An exchange functional $f(n,\sigma,\tau)$, with density $n$, squared density gradient $\sigma$ and kinetic energy density $\tau$, scales correctly if $nf_n+\frac83\sigma f_\sigma+\frac53\tau f_\tau=\frac43f$. The residual $R$ is the imbalance of this identity divided by the summed magnitudes of its four terms.

**Need.** A single-precision build of MVS exchange may contain a stabilizing constant $\tau_r$, added to the uniform-gas value $\tau_u$ in the denominator of the variable $\alpha$. Choose one test point that exposes any $\tau_r$ from $10^{-6}$ to $10^{-4}$ a.u. The alarm threshold is a generous $R=10^{-3}$. Start from $n=0.3$, $\sigma=0.5$, $\tau=0.4$ a.u. and scale these by $\lambda^3$, $\lambda^8$ and $\lambda^5$.

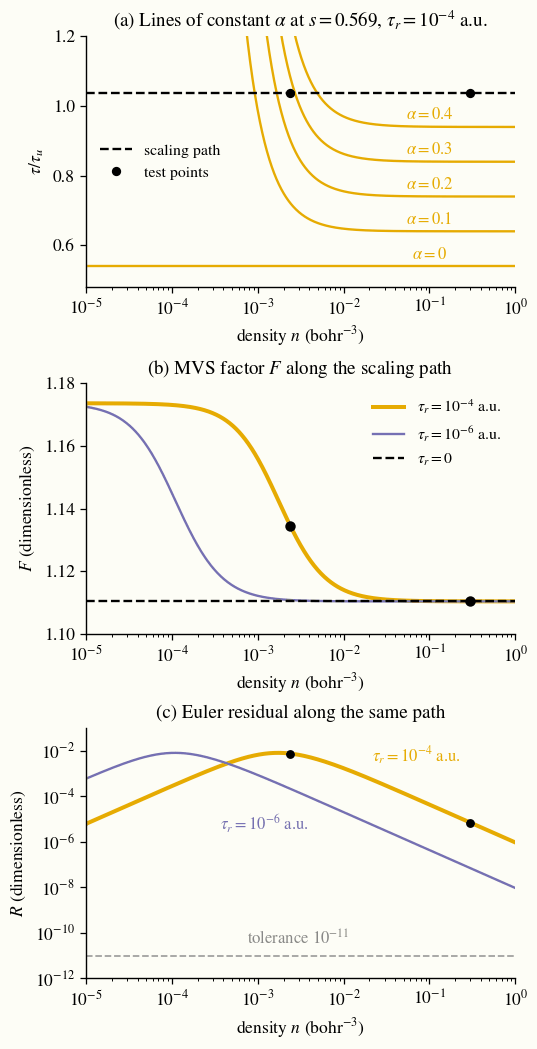

**What sets the signal.** Without $\tau_r$, the factor $F=f/f_{\rm local}$, where $f_{\rm local}\propto n^{4/3}$, stays constant along this path. The residual responds to the slope of $F$ in panel (b), not to its distance from the dashed line. At the far left of the thick yellow curve, $F$ is most wrong, yet $R$ in panel (c) is small.

**Choice.** Only $\tau_u/\tau_r$ matters on this path, and $\tau_u\propto n^{5/3}$. Raising $\tau_r$ a hundredfold therefore slides the hump in (c) right by $100^{3/5}\approx16$ in density, without changing its height. Each peak serves one constant best; the weaker of the two signals is strongest where the curves cross. Intermediate constants put their humps between those drawn and give a larger $R$ there.

Read the density of the crossing and convert it with $\lambda=(n/0.3)^{1/3}$. This gives $\lambda\approx0.114$, hence $\sigma\approx1.4\times10^{-8}$ and $\tau\approx7.7\times10^{-6}$ a.u.

**Margin.** The weakest signal is nearly three times the threshold. A horizontal line at $10^{-3}$ in (c) shows the other tolerance: the density can move along the path by about a factor of two either way before one end of the $\tau_r$ range escapes.